# Fowler–Nordheim emission from a floating gate during erase

## Question

During erase, a polysilicon floating gate emits electrons into its tunnel oxide. Model the gate as a free-electron gas of mass $m_0$ at zero temperature, filled to an energy $E_F$ above its band bottom. The oxide carries a uniform field of magnitude $F$, and its conduction edge lies at $E_F+\phi-qFx$ for $x>0$. Show by two methods that the current density is

$$J=AF^2e^{-B/F},\qquad A=\frac{q^3m_0}{8\pi h\,m_{ox}\phi},\qquad B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3q\hbar}.$$

State what each method assumes.

## Conventions and common premises

- $q>0$ is the elementary charge, $\phi$ is an energy, and $J$ is the magnitude of the current density. Electrons move toward $+x$. Energies are measured from the band bottom of the gate.
- $m_{ox}$ is the oxide mass for motion along $x$. Motion parallel to the interface has mass $m_0$ in both layers, and the parallel wavevector $k_\parallel$ is conserved. The normal energy $E_x=E-\hbar^2k_\parallel^2/2m_0$ is therefore conserved too.
- An electron meets a barrier of entrance height $W=\phi+E_F-E_x$. The oxide thickness $t$ satisfies $qFt>\phi+E_F$, so every electron leaves the barrier inside the oxide. No wave returns from the far side, and the final states are empty.
- The image force and oxide charge are left out.
- The edge factor is one. With $v_\kappa=\sqrt{2W/m_{ox}}$, this means that the incident flux equals $v_\kappa|\psi(0)|^2$.

The energy scale of the problem is

$$d=\frac{\hbar qF}{2\sqrt{2m_{ox}\phi}},\qquad \frac BF=\frac{2\phi}{3d}.$$

The law is the leading term for $d\ll\phi$ and $d\ll E_F$.

## Route I: barrier action and normal-energy supply

**Step 1. Transmission (3 marks).** Under the barrier the decay constant is $\kappa(x)=\sqrt{2m_{ox}(W-qFx)}/\hbar$. It vanishes at $x_t=W/qF$. The WKB transmission is

$$D(W)=\exp\left(-2\int_0^{x_t}\kappa\,dx\right)=\exp\left(-\frac{4\sqrt{2m_{ox}}\,W^{3/2}}{3\hbar qF}\right).$$

**Step 2. Supply (2 marks).** The density of states in $k$-space, with spin, is $2/(2\pi)^3$ per volume, and $v_x\,dk_x=dE_x/\hbar$. At fixed $E_x$, the occupied parallel wavevectors fill a disc of area $2\pi m_0(E_F-E_x)/\hbar^2$. The incident current density is therefore

$$dJ_{in}=\frac{qm_0}{2\pi^2\hbar^3}(E_F-E_x)\,dE_x.$$

**Step 3. Integral (3 marks).** Put $w=E_F-E_x$, so that $W=\phi+w$. Expansion about the Fermi level gives

$$\ln D=-\frac BF-\frac wd-\frac{w^2}{4\phi d}+\dots$$

At fixed $w/d$ the quadratic term vanishes as $d/\phi\to0$. The linear exponent then gives

$$J=\frac{qm_0}{2\pi^2\hbar^3}e^{-B/F}\int_0^{E_F}we^{-w/d}dw=\frac{qm_0d^2}{2\pi^2\hbar^3}\,S\,e^{-B/F},$$

$$S=1-\left(1+\frac{E_F}{d}\right)e^{-E_F/d}.$$

For $d\ll E_F$ the factor $S$ tends to one. Inserting $d^2=\hbar^2q^2F^2/(8m_{ox}\phi)$ and $h=2\pi\hbar$ gives

$$J=\frac{q^3m_0F^2}{16\pi^2\hbar\,m_{ox}\phi}e^{-B/F}=\frac{q^3m_0}{8\pi h\,m_{ox}\phi}F^2e^{-B/F}.$$

## Route II: Airy wave and parallel channels

**Step 1. Outgoing wave (3 marks).** In the oxide the normal motion obeys

$$-\frac{\hbar^2}{2m_{ox}}\psi''+(W-qFx)\psi=0.$$

With $\ell=(\hbar^2/2m_{ox}qF)^{1/3}$ and $z=(W-qFx)/(qF\ell)$, this becomes $\psi_{zz}=z\psi$. For $z\to-\infty$ the combination

$$\psi=\mathrm{Bi}(z)+i\,\mathrm{Ai}(z)$$

is proportional to $|z|^{-1/4}\exp\left[i\left(\tfrac23|z|^{3/2}+\tfrac\pi4\right)\right]$. Its phase grows with $x$, so it is the outgoing wave. Since $dz/dx=-1/\ell$ and $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$, its flux is

$$j=\frac{\hbar}{m_{ox}}\,\mathrm{Im}\left(\psi^*\frac{d\psi}{dx}\right)=\frac{\hbar}{\pi m_{ox}\ell}.$$

**Step 2. Transmission (2 marks).** At the entrance $z_0=W/(qF\ell)$. For $W=\phi$ this means $z_0^{3/2}=\phi/2d$, so $d\ll\phi$ makes $z_0$ large. The asymptotic form of $\mathrm{Bi}$ then gives

$$|\psi(0)|^2=\frac{1}{\pi\sqrt{z_0}}\exp\left(\tfrac43z_0^{3/2}\right),\qquad v_\kappa=\frac{\hbar\sqrt{z_0}}{m_{ox}\ell}.$$

With edge factor one, the ratio of outgoing to incident flux is

$$D=\frac{j}{v_\kappa|\psi(0)|^2}=\exp\left(-\tfrac43z_0^{3/2}\right)=\exp\left(-\frac{4\sqrt{2m_{ox}}\,W^{3/2}}{3\hbar qF}\right).$$

**Step 3. Channels (2 marks).** Each $k_\parallel$ is a one-dimensional channel. With both spins it carries $(2q/h)\int D\,dE$. The number of channels per area with parallel energy in $d\varepsilon$ is $m_0\,d\varepsilon/(2\pi\hbar^2)$. At total energy $E$ the entrance height is $W=\phi+E_F-E+\varepsilon$. Hence

$$J=\frac{qm_0}{\pi h\hbar^2}\int_0^{E_F}d\varepsilon\int_{\phi+\varepsilon}^{\phi+E_F}D(W)\,dW.$$

The function $W^{3/2}$ lies above its tangent at $\phi$, so $D(W)\le D(\phi)e^{-(W-\phi)/d}$. Extending both upper limits to infinity therefore adds to the double integral at most $d^2D(\phi)(1+E_F/d)e^{-E_F/d}$. Relative to $d^2D(\phi)$, this vanishes for $d\ll E_F$.

**Step 4. Integration by parts (2 marks).** Define $\delta(W)=\hbar qF/(2\sqrt{2m_{ox}W})$, so that $\delta(\phi)=d$, $D'=-D/\delta$ and $\delta'=-\delta/2W$. Then

$$\int_U^\infty D\,dW=\delta(U)D(U)-\int_U^\infty\frac{\delta D}{2W}\,dW,$$

$$\int_\phi^\infty\delta D\,dU=d^2D(\phi)-\int_\phi^\infty\frac{\delta^2D}{U}\,dU.$$

Because $\delta/W$ falls with $W$, the subtracted terms are at most $d/2\phi$ and $d/\phi$ times the integrals on the left. The double integral with infinite limits therefore equals $R\,d^2D(\phi)$, with

$$\frac{1}{(1+d/2\phi)(1+d/\phi)}\le R\le1.$$

For $d\ll\phi$, $R$ tends to one. Since $D(\phi)=e^{-B/F}$ and $\pi h\hbar^2=2\pi^2\hbar^3$,

$$J=\frac{qm_0d^2}{\pi h\hbar^2}e^{-B/F}=\frac{q^3m_0}{8\pi h\,m_{ox}\phi}F^2e^{-B/F}.$$

## Values for a model gate (2 marks)

Take a given field of 1 V/nm and a given oxide thickness of 8 nm. The assumed model parameters are $\phi=$ 3 eV, $m_{ox}=$ 0.5 $m_e$, $m_0=$ 1 $m_e$ and $E_F=$ 1 eV, where $m_e$ is the free-electron mass.

| Quantity | Model value |
|---|---|
| Longest barrier, $(\phi+E_F)/qF$ | 4 nm |
| $d$ | 0.0797 eV |
| $A$ | 1.03 × 10⁻⁶ A/V² |
| $B$ | 25.1 V/nm |
| $J$ from the law | 0.00129 A/cm² |
| $R$ by numerical integration | 0.963 |

The longest barrier fits inside the oxide. The value of $R$ is the correction for the curvature of the exponent in a deep band.

The filled depth enters through $S$. For an assumed shallow depth of 0.1 eV in place of the one above, $S=$ 0.357. The coefficient $A$ thus belongs to the deep-band model, and a shallow gate needs the extra factor $S$ in the linear-exponent result.

How deep must the gate be filled before the deep-band law holds? The plot shows the current density divided by $AF^2e^{-B/F}$ as a function of $E_F$, for the linear and the full exponent, with the field fixed at 1 V/nm, $\phi=$ 3 eV and $m_{ox}=$ 0.5 $m_e$. Both curves rise steeply at small depth and level off once $E_F$ is several times $d$, the linear one at the law itself and the full one slightly below it, at $R=$ 0.963.

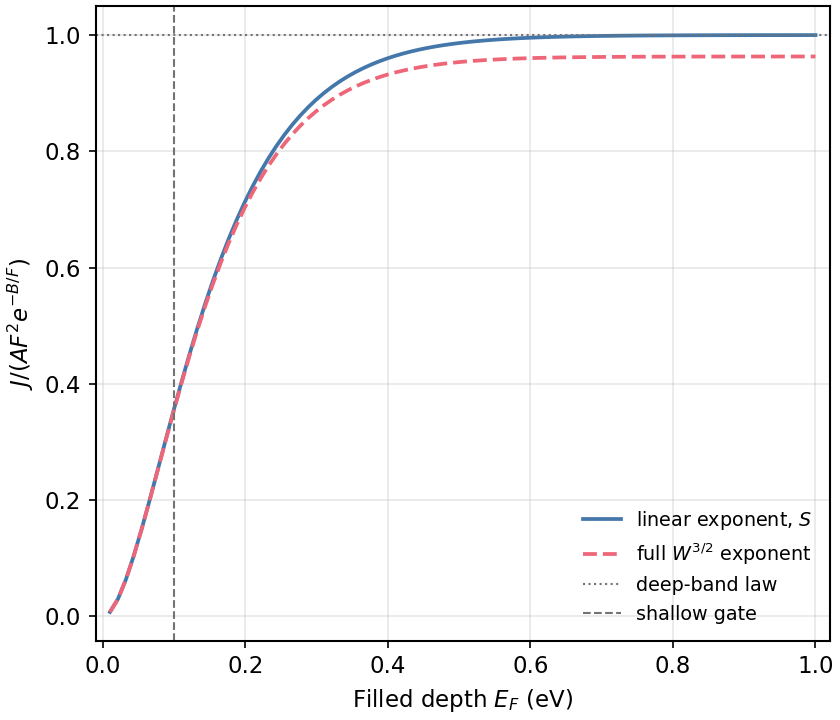

## What each route assumes (3 marks)

**Both routes** use the common premises, $d\ll\phi$ and $d\ll E_F$. Two of the common premises fix the coefficient $A$.

*Parallel mass.* Let the oxide have parallel mass $m_t$ instead of $m_0$. The linear exponent then contains $-\hbar^2k_\parallel^2/(2m_td)$, and

$$\int e^{-\hbar^2k_\parallel^2/(2m_td)}\,d^2k_\parallel=\frac{2\pi m_td}{\hbar^2}.$$

This replaces $m_0$ by $m_t$ in $A$, provided that $d\ll E_Fm_0/m_t$ as well. For an isotropic oxide mass, $m_t=m_{ox}$ and $A=q^3/(8\pi h\phi)$. The exponent $B$ is unchanged.

*Edge factor.* At an abrupt edge, let the incident wave have unit amplitude and velocity $v=\sqrt{2E_x/m_0}$. Continuity of $\psi$ and of $\psi'/m$, with the decaying wave in the oxide, gives $\psi(0)=2v/(v+iv_\kappa)$. The incident flux is $v$, so the transmission gains the factor

$$P=\frac{v_\kappa|\psi(0)|^2}{v}=\frac{4vv_\kappa}{v^2+v_\kappa^2}.$$

To leading order $P$ is taken at the Fermi level and multiplies $A$. For the deep-band model gate it equals 1.40.

**Route I** assumes the WKB transmission rule and replaces the exponent by its tangent at the Fermi level.

**Route II** assumes a linear potential throughout the region where the Airy wave is used, and large $z_0$ at the entrance. It keeps the full $W^{3/2}$ exponent and bounds the correction in the energy integral.